SOLUTION KEY: GAUSSIAN INTEGRALS OVER GRASSMANN VARIABLES

QUESTION

Derive the following four results by two different methods, and apply them to a six-site ring.

(a) ∫D exp(−ψ̄Aψ + η̄ψ + ψ̄η) = det A · exp(η̄A⁻¹η)
(b) ∫∏ᵢ(d²zᵢ/π) exp(−z†Az + J̄z + z†K) = exp(J̄A⁻¹K) / det A
(c) ∫dθ₁…dθ₂ₙ exp(−½θᵀBθ + χᵀθ) = Pf B · exp(−½χᵀB⁻¹χ), with (Pf B)² = det B
(d) ⟨ψ_i1 … ψ_ik ψ̄_jk … ψ̄_j1⟩ = det[G_(ia,jb)], with G = A⁻¹ and a, b = 1…k

CONVENTIONS

In (a), A is an invertible complex N×N matrix and D = ∏ᵢ dψ̄ᵢdψᵢ. All components of ψ, ψ̄, η, η̄, θ and χ anticommute with one another and with the differentials. If f₀ and f₁ do not contain θ, then ∫dθ (f₀ + θf₁) = f₁. The rightmost differential acts first. Hence ∫dψ̄dψ ψψ̄ = 1, and the pairs dψ̄ᵢdψᵢ commute with everything.

In (b), A is Hermitian and positive definite, d²z = d(Re z) d(Im z), and J̄ and K are independent complex vectors.

In (c), B is an invertible antisymmetric matrix of size 2n. Let ε be the 2×2 matrix with ε₁₂ = 1 = −ε₂₁, and let J₀ be block diagonal with n blocks ε. Pf B is the polynomial in the entries of B whose square is det B and which equals +1 at B = J₀. It is unique: if P² = Q², then (P − Q)(P + Q) = 0, so P = ±Q, and the value at J₀ fixes the sign. Reversing the order of the differentials in (c) multiplies the integral by (−1)ⁿ.

In (d), ⟨X⟩ = ∫D X exp(−ψ̄Aψ) / det A.

THE RING

The model system is a ring of six donor sites in a doped semiconductor, with one orbital per site, one spin projection and no interaction. It has the matrix of a six-site Hückel ring, h = −tM, where M_ij = 1 for neighbours and 0 otherwise. The chemical potential lies at the site energy, which is set to zero. The hopping is assumed to be t = 5 meV, and the temperature is 20 K. Write x = t/(k_B T) and E = exp(−h/(k_B T)) = exp(xM).

Fermionic coherent states obey cᵢ|ψ⟩ = ψᵢ|ψ⟩ and ⟨ψ|ψ′⟩ = exp(ψ̄ψ′). For an operator O that conserves particle number, the trace formula is Tr O = ∫D exp(−ψ̄ψ) ⟨−ψ|O|ψ⟩. The operator ρ = exp(−c†hc/(k_B T)) maps |ψ⟩ to |Eψ⟩, so ⟨−ψ|ρ|ψ⟩ = exp(−ψ̄Eψ). The grand partition function is therefore

Ξ = Tr ρ = ∫D exp(−ψ̄Aψ), with A = I + E.

FIRST DERIVATION: EXPANSION AND SHIFT

Step 1. Determinant. Put ξᵢ = Σⱼ Aᵢⱼψⱼ. The terms ψ̄ᵢξᵢ commute with one another and each squares to zero. Since −ψ̄ᵢξᵢ = ξᵢψ̄ᵢ,

exp(−ψ̄Aψ) = ∏ᵢ(1 + ξᵢψ̄ᵢ).

The integral keeps the term that contains every variable:

∏ᵢ ξᵢψ̄ᵢ = Σ_σ ∏ᵢ A_(i,σ(i)) · ψ_σ(1)ψ̄₁ … ψ_σ(N)ψ̄_N.

Bringing the factors ψ into the order 1…N, with the factors ψ̄ held in place, costs sgn σ. The remaining monomial ψ₁ψ̄₁…ψ_Nψ̄_N integrates to 1. The sum is Σ_σ sgn σ ∏ᵢ A_(i,σ(i)) = det A.

Step 2. Sources. Let ζ be odd and free of θ. Replacing θ by θ + ζ turns f₀ + θf₁ into (f₀ + ζf₁) + θf₁, whose integral is again f₁. The integral is thus invariant under shifts. Substitute ψ = ψ′ + A⁻¹η and ψ̄ = ψ̄′ + η̄A⁻¹:

−ψ̄Aψ = −ψ̄′Aψ′ − ψ̄′η − η̄ψ′ − η̄A⁻¹η,
η̄ψ + ψ̄η = η̄ψ′ + ψ̄′η + 2η̄A⁻¹η.

The sum is −ψ̄′Aψ′ + η̄A⁻¹η. With Step 1 this proves (a).

Step 3. Complex bosons. Write A = UΛU† with U unitary and eigenvalues λ > 0. The variables w = U†z leave the measure unchanged and decouple the modes. For one mode with sources p and q, expand exp(pw + w̄q). The angular integral keeps equal powers of w and w̄, so

∫(d²w/π) exp(−λ|w|² + pw + w̄q) = Σₘ (pq)ᵐ/(m!)² · m!/λᵐ⁺¹ = exp(pq/λ)/λ.

The exchange of sum and integral is justified because exp(−λ|w|² + (|p| + |q|)|w|) is integrable. The product over modes has prefactor 1/det A and exponent J̄UΛ⁻¹U†K = J̄A⁻¹K, which proves (b).

Step 4. Pfaffian. The term of order n in the exponential is (−½θᵀBθ)ⁿ/n! = (−1)ⁿ p(B) θ₁…θ₂ₙ, where

p(B) = (1/(2ⁿn!)) Σ_σ sgn σ ∏ₖ B_(σ(2k−1),σ(2k)).

Reversing 2n factors costs (−1)^(n(2n−1)) = (−1)ⁿ, so ∫dθ₁…dθ₂ₙ θ₁…θ₂ₙ = (−1)ⁿ. The two signs cancel, and the integral without source is p(B).

To find its square, take a second copy φ and set ψ = (θ + iφ)/√2, ψ̄ = (θ − iφ)/√2. For odd vectors and antisymmetric B, φᵀBθ = θᵀBφ. The cross terms cancel, and

−ψ̄Bψ = −½θᵀBθ − ½φᵀBφ.

For each index, ψᵢψ̄ᵢ = −iθᵢφᵢ, while ∫dθᵢdφᵢ θᵢφᵢ = −1. Hence dψ̄ᵢdψᵢ = −i dθᵢdφᵢ. The 2n factors −i give (−1)ⁿ. Sorting the differentials into (dθ₁…dθ₂ₙ)(dφ₁…dφ₂ₙ) gives another (−1)ⁿ. Therefore p(B)² = det B by Step 1. At B = J₀ the sum has 2ⁿn! terms equal to 1, so p(J₀) = 1 and p = Pf.

With a source, substitute θ = θ′ − B⁻¹χ. The terms linear in θ′ cancel, and the remainder is −½χᵀB⁻¹χ. This proves (c).

Step 5. Contractions. Divide (a) by det A, and keep sources η̄ with distinct indices i1…ik and η with distinct indices j1…jk. The term of highest order on the left is

⟨∏ₐ η̄_ia ψ_ia ψ̄_ja η_ja⟩ = ⟨∏ₐ ψ_ia ψ̄_ja⟩ ∏ₐ η̄_ia η_ja.

On the right it is Σ_σ ∏ₐ G_(ia,jσ(a)) η̄_ia η_jσ(a) = det[G_(ia,jb)] ∏ₐ η̄_ia η_ja, because sorting the factors η costs sgn σ. Moving even pairs gives ∏ₐ ψ_ia ψ̄_ja = ψ_i1…ψ_ik ψ̄_jk…ψ̄_j1, which proves (d). If an index repeats within either set, both sides vanish. In particular ⟨ψᵢψ̄ⱼ⟩ = Gᵢⱼ. For bosons the sources commute, the factor sgn σ is absent, and the determinant is replaced by a permanent.

Step 6. Ring. The eigenvalues of M are 2cos(πm/3), m = 0…5, that is 2, 1, −1, −2, −1, 1. Hence

Ξ = det(I + E) = (1 + e²ˣ)(1 + e⁻²ˣ)(1 + eˣ)²(1 + e⁻ˣ)² = 2⁶ cosh²x cosh⁴(x/2).

Here x = 2.90, so the model has Ξ = 1.37 × 10⁵. Since I + E is Hermitian and positive definite, (b) with the same matrix and no sources gives 7.32 × 10⁻⁶.

SECOND DERIVATION: ELIMINATION AND INTEGRATION BY PARTS

Step 1. One fermion pair. Let a ≠ 0 be a number, and let u and ū be odd and free of ψ and ψ̄. The part of exp(−aψ̄ψ + ψ̄u + ūψ) that contains both variables is

aψψ̄ + ψ̄uūψ = (a + ūu)ψψ̄.

Since (ūu)² = 0, the integral over dψ̄dψ is a + ūu = a exp(ūu/a).

Step 2. Recursion. Split off the first index:

A = [[a, r], [c, F]],

with a row r, a column c and a block F. Primes denote the remaining components. The first pair then sees u = η₁ − rψ′ and ū = η̄₁ − ψ̄′c. By Step 1 its integration gives the factor a and adds ūu/a to the exponent, which becomes

−ψ̄′Sψ′ + (η̄′ − η̄₁r/a)ψ′ + ψ̄′(η′ − cη₁/a) + η̄₁η₁/a, with S = F − cr/a.

This is the same problem with one pair fewer. Block elimination of A gives det A = a det S and

η̄A⁻¹η = η̄₁η₁/a + (η̄′ − η̄₁r/a)S⁻¹(η′ − cη₁/a).

Thus, if (a) holds for N − 1 pairs, it holds for N. For N = 0 both sides equal 1, and (a) follows by induction when no pivot vanishes.

A vanishing pivot is covered as follows. The pivots are ratios of leading minors, whose product is a polynomial that is nonzero at A = I. For each monomial in the sources, the coefficient on the left of (a) is a polynomial in the entries of A. On the right it is a polynomial divided by a power of det A. After multiplication by that power, two polynomials agree wherever the product of minors is nonzero, and so they agree everywhere. Hence (a) holds for every invertible A.

Step 3. Complex bosons. With z = v + iy and a > 0, the exponent −a|z|² + pz + z̄q equals −a(v² + y²) + (p + q)v + i(p − q)y. The two real Gaussian integrals give

(1/a) exp([(p + q)² − (p − q)²]/(4a)) = exp(pq/a)/a.

Now p = J̄₁ − z′†c and q = K₁ − rz′. The recursion of Step 2 repeats with the same S and with the factor 1/a in place of a. For a positive definite A, the pivot a and the matrix S are positive definite, so every integral converges. The product of the factors is 1/det A, and (b) follows.

Step 4. Pfaffian. Let b = B₁₂ ≠ 0. Let R₁ and R₂ be the rows that couple θ₁ and θ₂ to the remaining variables θ′, and let F be the remaining block. The terms that contain θ₁ and θ₂ are −bθ₁θ₂ + w₁θ₁ + w₂θ₂, with w₁ = χ₁ + R₁θ′ and w₂ = χ₂ + R₂θ′. The part with both variables is −(b + w₁w₂)θ₁θ₂. Since ∫dθ₁dθ₂ θ₁θ₂ = −1, the integral is

b + w₁w₂ = b exp(w₁w₂/b).

The matrix for θ′ becomes S = F − (R₁ᵀR₂ − R₂ᵀR₁)/b, and its source becomes χ′ᵀ + (χ₁R₂ − χ₂R₁)/b. The term χ₁χ₂/b stays outside. Block elimination of B has the same S and gives det B = b² det S. It also splits −½χᵀB⁻¹χ into χ₁χ₂/b and the same form for S with the new source.

Let P(B) be the integral without source. Then P(B) = b P(S), and induction gives P(B)² = det B. P is a polynomial in the entries, and at J₀ every factor b is 1. Hence P = Pf. The same induction gives the source exponent. Vanishing pivots are covered as in Step 2, with J₀ as the point at which no pivot vanishes. This proves (c).

Step 5. Contractions. A derivative ∂/∂ψ̄ₘ removes ψ̄ₘ, so its integral over all variables is zero. Let Y = ψ_i2…ψ_ik ψ̄_jk…ψ̄_j1, which is odd. Then

0 = ∫D ∂/∂ψ̄ₘ [Y exp(−ψ̄Aψ)] implies ⟨(Aψ)ₘY⟩ = ⟨∂Y/∂ψ̄ₘ⟩.

Multiply by G_(i1,m) and sum over m. To reach ψ̄_jb, the derivative passes (k − 1) + (k − b) factors, which gives the sign (−1)^(b+1). Hence

⟨ψ_i1Y⟩ = Σ_b (−1)^(1+b) G_(i1,jb) ⟨Y without ψ̄_jb⟩.

This is the expansion of det[G_(ia,jb)] along its first row, and induction on k proves (d).

Step 6. Ring. Coherent states turn Tr(ρcᵢcⱼ†) = Tr(cⱼ†ρcᵢ) into the integral with ψᵢψ̄ⱼ inserted, so ⟨cᵢcⱼ†⟩ = Gᵢⱼ with G = (I + E)⁻¹. The eigenvalues of M come in pairs of opposite sign, and 1/(1 + eʸ) + 1/(1 + e⁻ʸ) = 1, so G₁₁ = 1/2. For neighbours,

G₁₂ = (1/6) Σₘ cos(πm/3) / [1 + exp(2x cos(πm/3))] = −(1/6)[tanh x + tanh(x/2)].

In the model G₁₂ = −0.315. The probability that sites 1 and 2 are both empty is ⟨c₁c₂c₂†c₁†⟩, and (d) gives

G₁₁G₂₂ − G₁₂G₂₁ = 1/4 − G₁₂² = 0.151.

The minus sign of the exchanged contraction puts this below the value 1/4 of independent sites.

The probability that sites 1 and 2 are both empty levels off at 5/36 at low temperature and rises towards the independent-site value 1/4 as the ring is heated. The curve is 1/4 − G₁₂² against temperature, with the hopping held at t = 5 meV and the chemical potential at the site energy; the vertical line marks 20 K.

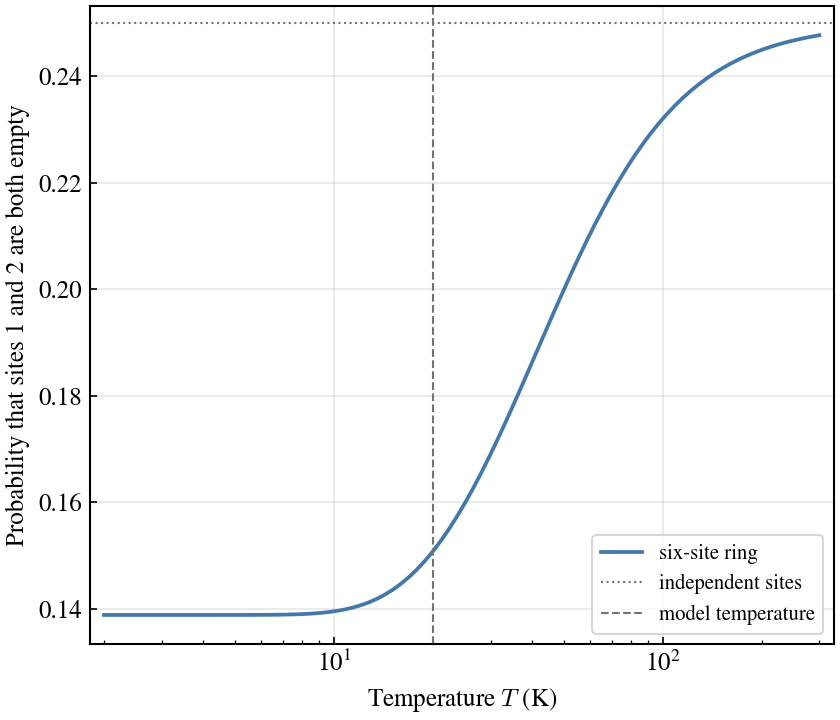

For (c), place six real Grassmann variables on the ring, with B₁₂ = g₁, B₂₃ = g₂, B₃₄ = g₃, B₄₅ = g₄, B₅₆ = g₅ and B₁₆ = g₆. Eliminating θ₁ and θ₂ leaves the couplings g₃, g₄, g₅ and the new entry S₃₆ = g₂g₆/g₁. Eliminating θ₃ and θ₄ turns the coupling of θ₅ and θ₆ into g₅ + g₂g₄g₆/(g₁g₃). The product of the three pivots is

Pf B = g₁g₃g₅ + g₂g₄g₆.

The two terms are the two ways to pair all six sites along bonds. This agrees with the permutation sum of the first derivation, where both pairings have sign +1.

WHAT EACH ROUTE ASSUMES

Both routes use the integration rule and the ordering of differentials stated under Conventions. Both need an invertible A or B when sources or contractions are present.

The first route uses the permutation formula for the determinant and shift invariance. Its Steps 1 and 4 without sources use no inverse, so they also hold for singular matrices. The square of the Pfaffian rests on the complex combination of two real copies. The boson formula rests on the unitary diagonalisation of a Hermitian, positive definite A.

The second route uses block elimination and the vanishing integral of a derivative. It assumes nonzero pivots at first, and the polynomial argument then removes that condition for Grassmann variables. For bosons, positive definiteness supplies both the pivots and the convergence.

The ring values assume in addition independent electrons, one spin projection, a chemical potential at the site energy and the assumed hopping. They are values of this model.